# Endpoint tail from radial etch-rate nonuniformity

## Statement

A film of uniform thickness $h$ covers a disk of radius $a$. It is etched at the local rate

$$R(r)=R_0\left(1-\delta\,\frac{r^2}{a^2}\right),\qquad 0\le r\le a,\quad 0<\delta<1 .$$

Let $t_0=h/R_0$, with time counted from the start of etching. Then:

1. The film first clears at the centre, at $t_0$, and last at the edge, at
$$t_1=\frac{t_0}{1-\delta}.$$

2. For $t_0\le t\le t_1$ the fraction of the disk area still covered by film is
$$F(t)=1-\frac{1}{\delta}\left(1-\frac{t_0}{t}\right).$$

3. The fractional overetch after first breakthrough, defined as $f=(t_{\rm stop}-t_0)/t_0$, clears the whole disk if and only if
$$f\ge\frac{\delta}{1-\delta}.$$

4. If the endpoint signal is proportional to the total volume of film removed per unit time, its value relative to the level before breakthrough is, for $t_0\le t\le t_1$,
$$S(t)=\frac{(t_0/t)^2-(1-\delta)^2}{1-(1-\delta)^2}.$$

## Premises and conventions

- **Film.** The initial thickness is $h$ at every point of the disk.
- **Rate.** $R(r)$ is the speed at which the film surface recedes along the normal of the disk. It is constant in time as long as film remains at $r$, and it does not depend on how much of the disk has cleared.
- **Clearing.** A point is uncleared while its remaining thickness is positive, and cleared from the moment the thickness reaches zero.
- **Signal.** A constant background has been subtracted. The signal follows the volume removal rate without delay, with the same weight for every part of the disk.

The dimensionless area coordinate $s=r^2/a^2$ runs from 0 at the centre to 1 at the edge. A ring between $r$ and $r+dr$ has the share

$$\frac{2\pi r\,dr}{\pi a^2}=\frac{2r\,dr}{a^2}=ds$$

of the disk area. An area average is therefore a plain integral over $s$ from 0 to 1, and the rate is linear in this coordinate: $R=R_0(1-\delta s)$.

## Proof of the clearing interval

While film remains, its thickness $z$ obeys $\partial z/\partial t=-R_0(1-\delta s)$ with $z=h$ at $t=0$. The right-hand side is constant in time, so integration gives

$$z(s,t)=h-R_0(1-\delta s)\,t .$$

Setting $z=0$ gives the local clearing time

$$t_c(s)=\frac{h}{R_0(1-\delta s)}=\frac{t_0}{1-\delta s}.$$

The denominator is positive because $\delta s\le\delta<1$. The derivative

$$\frac{dt_c}{ds}=\frac{\delta t_0}{(1-\delta s)^2}$$

is positive, so $t_c$ increases strictly from centre to edge. Its smallest value is $t_c(0)=t_0$ and its largest is $t_c(1)=t_0/(1-\delta)=t_1$. This proves item 1. The duration of the tail is

$$t_1-t_0=t_0\left(\frac{1}{1-\delta}-1\right)=\frac{\delta}{1-\delta}\,t_0 .$$

## Proof of the uncleared area fraction

At time $t$ a point is uncleared exactly when $t_c(s)>t$. Since both sides of this inequality and $1-\delta s$ are positive,

$$\frac{t_0}{1-\delta s}>t
\iff 1-\delta s<\frac{t_0}{t}
\iff s>s_c(t),\qquad s_c(t)=\frac{1}{\delta}\left(1-\frac{t_0}{t}\right).$$

For $t_0\le t\le t_1$ the ratio $t_0/t$ lies between $1-\delta$ and 1, so $s_c$ lies between 0 and 1. The cleared region is a central disk of radius

$$r_c(t)=a\sqrt{s_c(t)} ,$$

and the uncleared region is the ring outside it. The area share of that ring is

$$F(t)=\int_{s_c}^{1}ds=1-s_c(t)=1-\frac{1}{\delta}\left(1-\frac{t_0}{t}\right),$$

which proves item 2. The end values are $F(t_0)=1$ and $F(t_1)=0$. Before $t_0$ the fraction is 1, and after $t_1$ it is 0.

The first two derivatives inside the tail are

$$\frac{dF}{dt}=-\frac{t_0}{\delta t^2},\qquad \frac{d^2F}{dt^2}=\frac{2t_0}{\delta t^3}.$$

The fraction thus falls throughout the tail, at a decreasing pace. The magnitude of its slope drops from $1/(\delta t_0)$ at first breakthrough to $(1-\delta)^2/(\delta t_0)$ at complete clearing.

## Proof of the overetch condition

The disk is completely cleared at $t_{\rm stop}$ if and only if $t_{\rm stop}\ge t_c(s)$ for every $s$. Because the largest clearing time is $t_1$, this is the single condition $t_{\rm stop}\ge t_1$. Subtracting $t_0$ and dividing by $t_0$ gives

$$f=\frac{t_{\rm stop}-t_0}{t_0}\ge\frac{t_1-t_0}{t_0}=\frac{\delta}{1-\delta},$$

which proves item 3.

The condition contains neither $h$ nor $R_0$. A controller that measures $t_0$ on the wafer being etched and stops at $(1+f)t_0$ therefore needs the same $f$ after a change of thickness or of central rate, provided $\delta$ is unchanged. Since $\delta/(1-\delta)$ increases with $\delta$, a value of $f$ computed for an upper bound of $\delta$ also suffices for every smaller $\delta$.

The nonuniformity may instead be stated as half the range of the rate divided by its area mean. The mean is $\bar R=R_0\int_0^1(1-\delta s)\,ds=R_0(1-\delta/2)$, so

$$U=\frac{R(0)-R(a)}{2\bar R}=\frac{\delta}{2-\delta},\qquad
\delta=\frac{2U}{1+U},\qquad
\frac{\delta}{1-\delta}=\frac{2U}{1-U}.$$

The last form follows from $1-\delta=(1-U)/(1+U)$.

## Mean clearing time

The area mean of the local clearing times is

$$\bar t=\int_0^1\frac{t_0}{1-\delta s}\,ds=-\frac{t_0}{\delta}\ln(1-\delta).$$

The same quantity follows from the uncleared fraction. Each clearing time is the total time during which its point is uncleared. Averaging over area and exchanging the two integrals, which Tonelli's theorem permits for a nonnegative integrand, gives

$$\bar t=\int_0^\infty F(t)\,dt=t_0+\int_{t_0}^{t_1}F(t)\,dt .$$

With $F=[t_0/t-(1-\delta)]/\delta$, the tail integral is

$$\int_{t_0}^{t_1}F\,dt
=\frac{1}{\delta}\left[t_0\ln\frac{t_1}{t_0}-(1-\delta)(t_1-t_0)\right]
=-\frac{t_0}{\delta}\ln(1-\delta)-t_0 ,$$

because $(1-\delta)(t_1-t_0)=\delta t_0$. Adding $t_0$ reproduces the direct average.

## Proof of the endpoint signal

The volume removed per unit time is the integral of the local rate over the uncleared area:

$$\dot V(t)=\pi a^2R_0\int_{s_c(t)}^{1}(1-\delta s)\,ds .$$

Before breakthrough the lower limit is 0 and $\dot V_0=\pi a^2R_0(1-\delta/2)$. During the tail, substitute $u=1-\delta s$, so that $ds=-du/\delta$. The limits become $u=t_0/t$ at $s=s_c$ and $u=1-\delta$ at $s=1$. Hence

$$\dot V(t)=\frac{\pi a^2R_0}{\delta}\int_{1-\delta}^{t_0/t}u\,du
=\frac{\pi a^2R_0}{2\delta}\left[\left(\frac{t_0}{t}\right)^2-(1-\delta)^2\right].$$

Division by $\dot V_0$ produces the denominator $2\delta(1-\delta/2)=\delta(2-\delta)=1-(1-\delta)^2$. This proves item 4.

The signal is not equal to the uncleared fraction inside the tail. Factoring the difference of squares gives

$$S(t)=F(t)\,\frac{t_0/t+1-\delta}{2-\delta}.$$

For $t_0<t<t_1$ the numerator of the second factor is smaller than $2-\delta$, so $S(t)<F(t)$. The remaining film lies in the outer ring, whose mean rate $R_0[1-\delta(1+s_c)/2]$ is below the disk average $R_0(1-\delta/2)$ because $s_c>0$.

The slower etching of the remaining ring puts the signal $S$ below the uncleared fraction $F$ during the tail, as the plot of both against $t/t_0$ shows for $\delta=1/5$ and $\delta=1/2$. For each $\delta$ the two curves leave 1 together at $t_0$ and reach 0 together at $t_1$. The larger nonuniformity gives the longer tail and the wider gap between them.

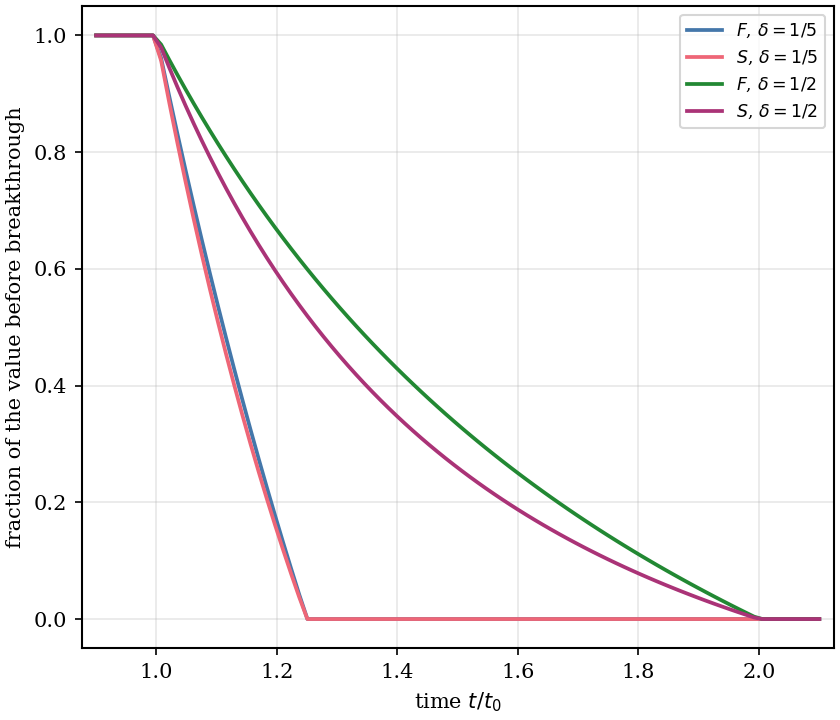

Volume conservation checks the normalisation. Up to $t_0$ the removed volume is $\dot V_0t_0=\pi a^2h(1-\delta/2)$. During the tail it is

$$\int_{t_0}^{t_1}\dot V\,dt
=\frac{\pi a^2R_0}{2\delta}\left[t_0^2\left(\frac1{t_0}-\frac1{t_1}\right)-(1-\delta)^2(t_1-t_0)\right].$$

The first term in brackets equals $\delta t_0$ and the second equals $\delta(1-\delta)t_0$. Their difference is $\delta^2t_0$, so the tail contributes $\pi a^2h\,\delta/2$. The two parts add to the initial film volume $\pi a^2h$.

## Stopping from a signal threshold

Let a controller record the time $t_q$ at which the signal has fallen to a chosen fraction $q$, with $0<q<1$. Setting $S(t_q)=q$ gives

$$\left(\frac{t_0}{t_q}\right)^2=q+(1-q)(1-\delta)^2,
\qquad
t_q=\frac{t_0}{\sqrt{q+(1-q)(1-\delta)^2}} .$$

The further etching needed, as a fraction of $t_q$, is

$$\frac{t_1-t_q}{t_q}
=\sqrt{1-q+\frac{q}{(1-\delta)^2}}-1 .$$

This fraction refers to the threshold time, whereas $f$ refers to first breakthrough.

If $\delta$ is unknown, the two times $t_0$ and $t_q$ determine it. Solving the threshold equation for the positive quantity $1-\delta$ gives

$$1-\delta=\sqrt{\frac{(t_0/t_q)^2-q}{1-q}},
\qquad
t_1=t_0\sqrt{\frac{1-q}{(t_0/t_q)^2-q}} .$$

The second formula predicts the end of the tail at time $t_q$, before the tail has ended.

## Loss of the underlayer

Suppose that an exposed underlayer etches at $R(r)/\sigma$, where the selectivity $\sigma$ is the ratio of film rate to underlayer rate and is the same at every radius. If etching stops at $t_1$, the underlayer at $s$ has been exposed for $t_1-t_c(s)$. Its loss is

$$\ell(s)=\frac{R_0(1-\delta s)}{\sigma}\left[t_1-\frac{t_0}{1-\delta s}\right]
=\frac{h}{\sigma}\left[\frac{1-\delta s}{1-\delta}-1\right]
=\frac{h}{\sigma}\,\frac{\delta(1-s)}{1-\delta}.$$

The loss is greatest at the centre, where it equals $(h/\sigma)\,\delta/(1-\delta)$, and it vanishes at the edge. Since the area average of $1-s$ is $1/2$, the mean loss is half the central loss.

## Numerical illustration: silicon nitride in a CHF₃ and O₂ plasma

A model silicon nitride film of thickness 120 nm covers a silicon disk of radius 150 mm. The plasma enters through an assumed central nitride rate of 0.8 nm/s and an assumed nonuniformity $\delta=$ 0.08. The assumed nitride-to-silicon selectivity is 5. The results below belong to this model.

First breakthrough occurs at $t_0=h/R_0=$ 150.00 s. Complete clearing occurs at $t_1=t_0/(1-\delta)=$ 163.04 s. The tail lasts 13.04 s, and the required fractional overetch after first breakthrough is 8.70 percent. In the half-range convention the rate nonuniformity is $U=$ 4.17 percent.

The controller samples the tail at 155 s and uses the signal threshold $q=$ 0.1. The formulas for $r_c$, $F$ and $S$ give:

| Event | Time (s) | Cleared radius (mm) | Uncleared fraction $F$ | Relative signal $S$ |
|---|---:|---:|---:|---:|
| First breakthrough | 150.00 | 0 | 1 | 1 |
| Sample | 155.00 | 95.3 | 0.597 | 0.587 |
| Threshold | 161.58 | 142.0 | 0.104 | 0.100 |
| Complete clearing | 163.04 | 150.0 | 0 | 0 |

At the threshold the uncleared fraction exceeds the relative signal, as the inequality $S<F$ requires. Etching must continue for another 1.46 s, which is 0.903 percent of the threshold time.

If the plasma stops at $t_1$, the silicon loss is 2.09 nm at the centre and 1.04 nm on area average.